First-order Raman relaxation of an electron spin: the T⁷ law

1. Model and result

A spin ½ with level splitting ħω₀ sits in a harmonic crystal of volume Ω → ∞, mass density ρ and temperature T. With Pauli matrices σ and real normal coordinates X_λ with momenta P_λ,

H = ½ħω₀σ_z + Σ_λ [P_λ²/(2ρ) + ½ρω_λ²X_λ²] + V.

The modes λ form three acoustic branches with one speed v. Their frequencies are ω = vq, with q the wave number, up to the Debye cutoff ω_D = k_Bθ_D/ħ. The strain at the spin is represented by one scalar, with no dependence on the direction or polarisation of a mode:

ε = Ω^(−1/2) Σ_λ q_λX_λ.  (1)

The coupling is quadratic in this strain:

V = V₂Qσ_x,  Q = ε² − ⟨ε²⟩.  (2)

V₂ is an energy, independent of wave vector and made real by the choice of phases of the spin states. The thermal mean ⟨ε²⟩ is subtracted because a static term belongs to the spin Hamiltonian. "First order" means that the two-phonon amplitude is linear in V. T₁ is the time constant with which ⟨σ_z⟩ approaches equilibrium.

Write ω_T = k_BT/ħ, x = ω/ω_T, x₀ = ω₀/ω_T and n(ω) = 1/(eˣ − 1), and define

J₆(y) = ∫₀^y x⁶eˣ/(eˣ − 1)² dx.

The result to be derived, for ω₀ ≪ ω_T and ω₀ ≪ ω_D, is

1/T₁ = [9V₂²/(π³ρ²v¹⁰)] (k_BT/ħ)⁷ J₆(θ_D/T).  (3)

For T ≪ θ_D it becomes

1/T₁ = (48π³/7) [V₂²/(ρ²v¹⁰)] (k_BT/ħ)⁷.  (4)

2. First route: golden rule for phonon states

Quantise the modes with X_λ = [ħ/(2ρω_λ)]^(1/2) (b_λ + b_λ†). Then

ε = Σ_λ e_λ(b_λ + b_λ†),  e_λ² = ħω_λ/(2ρΩv²).

The three branches have 3Ωω²/(2π²v³) modes per unit angular frequency. Mode sums therefore reduce to integrals over

A(ω) = Σ_λ e_λ² δ(ω − ω_λ) = 3ħω³/(4π²ρv⁵),  0 < ω < ω_D,  (5)

with A = 0 elsewhere.

Two kinds of term in ε² take the spin from the upper to the lower level while conserving energy.

(a) Raman scattering: phonon λ is absorbed and phonon μ is emitted, with ω_μ = ω_λ + ω₀. The product b_μ†b_λ occurs twice in the square, so the matrix element is 2V₂e_λe_μ[n_λ(n_μ + 1)]^(1/2). Each ordered pair (λ, μ) is a distinct final state.

(b) Pair emission: both phonons are emitted, with ω_λ + ω_μ = ω₀. The matrix element is 2V₂e_λe_μ[(n_λ + 1)(n_μ + 1)]^(1/2). Exchanging λ and μ gives the same final state, so the double sum carries a factor ½.

Terms with λ = μ have one mode sum against two factors 1/Ω and vanish as Ω → ∞.

The golden rule gives the rate as 2π/ħ² times the sum of the squared matrix elements, each with a delta function in angular frequency. Different modes are statistically independent, so each occupation number is replaced by its mean n(ω). The downward rate is

W↓ = (8πV₂²/ħ²) ∫₀^∞ A(ω)A(ω + ω₀) n(ω)[n(ω + ω₀) + 1] dω
  + (4πV₂²/ħ²) ∫₀^ω₀ A(ω)A(ω₀ − ω) [n(ω) + 1][n(ω₀ − ω) + 1] dω.  (6)

The upward rate W↑ follows by exchanging n and n + 1 in every factor. Since n + 1 = eˣn, both terms obey W↑ = exp(−x₀)W↓. The level populations satisfy

dp↑/dt = −dp↓/dt = −W↓p↑ + W↑p↓,

so their difference relaxes at the rate 1/T₁ = W↓ + W↑.

Let ω₀ → 0 at fixed V₂. In the pair term n + 1 → ω_T/ω, and the integral is proportional to

ω_T² ∫₀^ω₀ ω²(ω₀ − ω)² dω = ω_T²ω₀⁵/30,

which vanishes. The Raman term stays finite, and W↑ = W↓. Hence

1/T₁ = (16πV₂²/ħ²) ∫₀^ω_D A(ω)² n(n + 1) dω.

Insert (5), use n(n + 1) = eˣ/(eˣ − 1)² and put ω = ω_T x. The prefactor is 16π × 9/(16π⁴) = 9/π³, which gives (3). Of the seven powers of T, four come from the two densities of modes, two from the two squared strain amplitudes and one from the frequency interval.

For T ≪ θ_D the upper limit goes to infinity. Expand eˣ/(eˣ − 1)² = Σ m e^(−mx), with m = 1, 2, …, and integrate term by term:

J₆(∞) = 6! Σ m⁻⁶ = 6! ζ(6) = 16π⁶/21.

This turns (3) into (4).

For T ≫ θ_D the integrand tends to x⁴, so J₆(y) → y⁵/5 and

1/T₁ = [9V₂²ω_D⁵/(5π³ρ²v¹⁰)] (k_BT/ħ)².  (7)

How far up in temperature does the T⁷ law hold? The plot shows the rate (3) and its limits (4) and (7) against T/θ_D, at fixed V₂, ρ, v and ω_D and for ω₀ → 0. The rate follows the T⁷ law at first, is down to 0.87 of it at T = 0.1 θ_D, and bends over to the T² law around T = 0.19 θ_D, where the two limits cross.

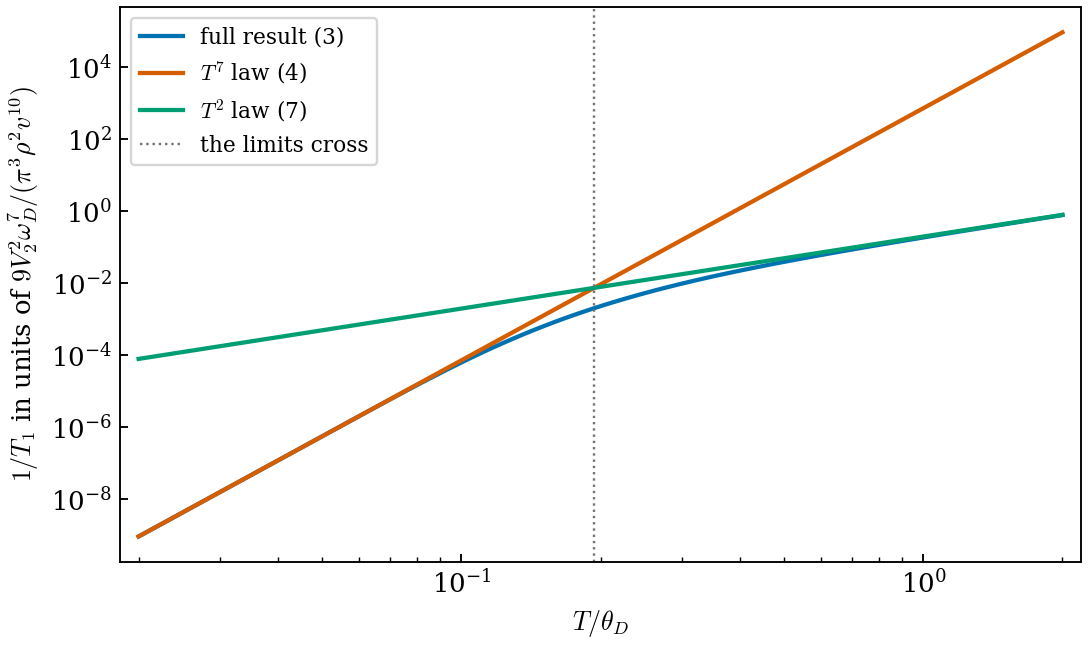

3. Second route: elastic response and strain fluctuations

Here the lattice enters as a source of noise, fixed by its response to a force.

Spin equation. Work in the interaction picture and iterate the equation of motion of the density operator once. Take that operator as a product of a spin part and the thermal lattice part, and let the spin part be constant over the memory time of the lattice. The first-order term vanishes because ⟨Q⟩ = 0, which leaves

d⟨σ_z⟩/dt = −ħ⁻² ∫₀^∞ ⟨[V(t − τ), [V(t), σ_z]]⟩ dτ.

Define G(τ) = ⟨Q(τ)Q(0)⟩. With σ_x(t) = σ_x cos ω₀t − σ_y sin ω₀t, the lattice average of the double commutator is

2V₂² {σ_z [G(τ) + G(−τ)] cos ω₀τ + i[G(τ) − G(−τ)] sin ω₀τ}.

The second term contains no spin operator and sets the equilibrium polarisation. The first gives

1/T₁ = (2V₂²/ħ²) ∫ G(τ) cos ω₀τ dτ.

In this section, integrals without limits run over the whole real axis.

Noise. The strain of a harmonic lattice in equilibrium is a Gaussian variable. Wick's theorem gives three pairings of ⟨ε²(τ)ε²(0)⟩. One cancels against ⟨ε²⟩², and the other two give G = 2C², where C(τ) = ⟨ε(τ)ε(0)⟩. Thus

1/T₁ = (4V₂²/ħ²) ∫ C(τ)² cos ω₀τ dτ.  (8)

Response. Add a term −F(t)ε to the lattice Hamiltonian. By (1), the equations of motion are ρ(d²X_λ/dt² + ω_λ²X_λ) = q_λF/√Ω. For F ∝ exp(−iωt) the mean strain is χ(ω)F, with

χ(ω) = [3/(2π²ρ)] ∫₀^(ω_D/v) q⁴ dq/[v²q² − (ω + i0)²].

The pole at q = |ω|/v gives the imaginary part

χ″(ω) = 3ω³/(4πρv⁵) for |ω| < ω_D,  (9)

and χ″ = 0 beyond the cutoff. The fluctuation–dissipation theorem then fixes the noise spectrum:

S(ω) = ∫ C(τ) exp(iωτ) dτ = 2ħχ″(ω)/(1 − e⁻ˣ).

Rate for ω₀ → 0. Parseval's theorem gives ∫ C² dτ = (1/2π) ∫ S(ω)S(−ω) dω. Since χ″ is odd, S(ω)S(−ω) = ħ²χ″²/sinh²(x/2), and (8) becomes

1/T₁ = (4V₂²/π) ∫₀^∞ χ″(ω)²/sinh²(x/2) dω.  (10)

Insert (9) and use 1/sinh²(x/2) = 4eˣ/(eˣ − 1)². The prefactor is (4/π) × 4 × 9/(16π²) = 9/π³. This is (3) again, and sinh(x/2) → x/2 gives (7).

Low temperature, in the time domain. For T ≪ θ_D the integral (8) can be done in closed form without taking ω₀ → 0. At finite ω_D the function C is entire and decays along horizontal lines, so the contour may be shifted to τ = s − i/(2ω_T) with s real. On that line C is even in s. Now let ω_D → ∞ at fixed ω₀ and T:

C = [3ħ/(4π²ρv⁵)] ∫₀^∞ ω³ cos(ωs)/sinh(x/2) dω.

Put u = πω_T s and differentiate the sine transform

∫₀^∞ sin(ωs)/sinh(x/2) dω = πω_T tanh u

three times with respect to s. The result is

C = [3ħ/(4π²ρv⁵)] (πω_T)⁴ f(u),  f(u) = 6 sech⁴u − 4 sech²u.

The part of cos ω₀τ that is even in s is cosh(x₀/2) cos pu, with p = x₀/π. Therefore

1/T₁ = [9π³V₂²ω_T⁷/(4ρ²v¹⁰)] cosh(x₀/2) ∫ f(u)² cos pu du.  (11)

Let I_m = ∫ sechᵐu cos pu du. The identity (sechᵐu)″ = m² sechᵐu − m(m + 1) sechᵐ⁺²u, integrated by parts, gives

I_(m+2) = (m² + p²)I_m/[m(m + 1)],

starting from the standard transform I₂ = πp/sinh(πp/2). The integral in (11) is then

16I₄ − 48I₆ + 36I₈ = I₂ (p² + 4)(3p⁴ − 12p² + 160)/420.

At p = 0 this equals 64/21, and (9π³/4)(64/21) = 48π³/7. So (4) is recovered without the series for ζ(6). At finite splitting the rate (4) is multiplied by

R = (x₀/2) coth(x₀/2) (1 + p²/4)(1 − 3p²/40 + 3p⁴/160).  (12)

4. What each route assumes

Both routes assume:

• Two spin levels and the point coupling (2). The Hamiltonian has no term linear in strain, so the rate is that of the quadratic coupling alone.
• An infinite Debye lattice that stays in equilibrium at T.
• Weak coupling: the rate is taken to order V₂², with T₁ long compared with 1/ω_T and 1/ω_D.
• For (3), (4) and (7), a splitting with ω₀ ≪ ω_T and ω₀ ≪ ω_D.

The first route assumes in addition:

• Phonon number states of sharp energy, with independent thermal occupations.
• A time interval long enough for the energy delta function to form and short compared with T₁.
• A rate equation for populations, with coherences between the states dropped.

It separates scattering from pair emission and gives W↓ and W↑ individually.

The second route assumes instead:

• A product form of the density operator in the second-order term, and a lattice memory short compared with T₁.
• Gaussian strain fluctuations, so that G = 2C².
• Linear response and equilibrium, as required by the fluctuation–dissipation theorem.

Its equation for ⟨σ_z⟩ closes by itself, so no spin coherences are dropped. It uses no phonon states. Equation (10) is the limit ω₀ → 0 of (8), and its derivation does not use the Debye form (9) of χ″. If χ″ ∝ ω^r over the thermal range, with r > ½, rescaling (10) gives 1/T₁ ∝ T^(2r+1). The T⁷ law is the case r = 3.

5. A model of the P donor in Si

Treat the donor electron as a spin ½ without hyperfine coupling, in a field B along z. At B = 0 its two states form a Kramers doublet, in which any Hermitian operator has the form c₀ + c·σ. Time reversal changes the sign of σ and leaves the strain unchanged. A coupling to strain therefore has c = 0, and V₂ vanishes at zero field.

The model keeps the term linear in B, an off-diagonal g-tensor element γQ. Then

V₂ = ½γμ_B B,  ħω₀ = gμ_B B,

and (4) gives 1/T₁ ∝ B²T⁷.

Take B = 0.35 T, with the assumed parameters g = 2, γ = 100 and ρ = 2300 kg/m³. The Debye temperature of Si is θ_D = 645 K (compiled value, Råsander 2015), and the atomic mass is M = 28.09 amu. Three modes per atom require ω_D = v(6π²ρ/M)^(1/3). This gives v = 5910 m/s, and the coupling is V₂ = 1.01 meV. The following values belong to the model, with T₁ from (4) and R from (12).

T = 2.5 K:  x₀ = 0.188,  R = 1.0036,  T₁ = 1.2 × 10⁵ s
T = 3 K:  x₀ = 0.157,  R = 1.0025,  T₁ = 3.4 × 10⁴ s
T = 4 K:  x₀ = 0.118,  R = 1.0014,  T₁ = 4500 s

Over this range θ_D/T is at least 161 and ω_T T₁ is at least 2.4 × 10¹⁵, so the premises of low temperature and weak coupling are met. The finite splitting changes the rate by less than 1 percent. From 2.5 K to 4 K the rate (4) rises by a factor of 26.8, whatever the values of γ, ρ and v.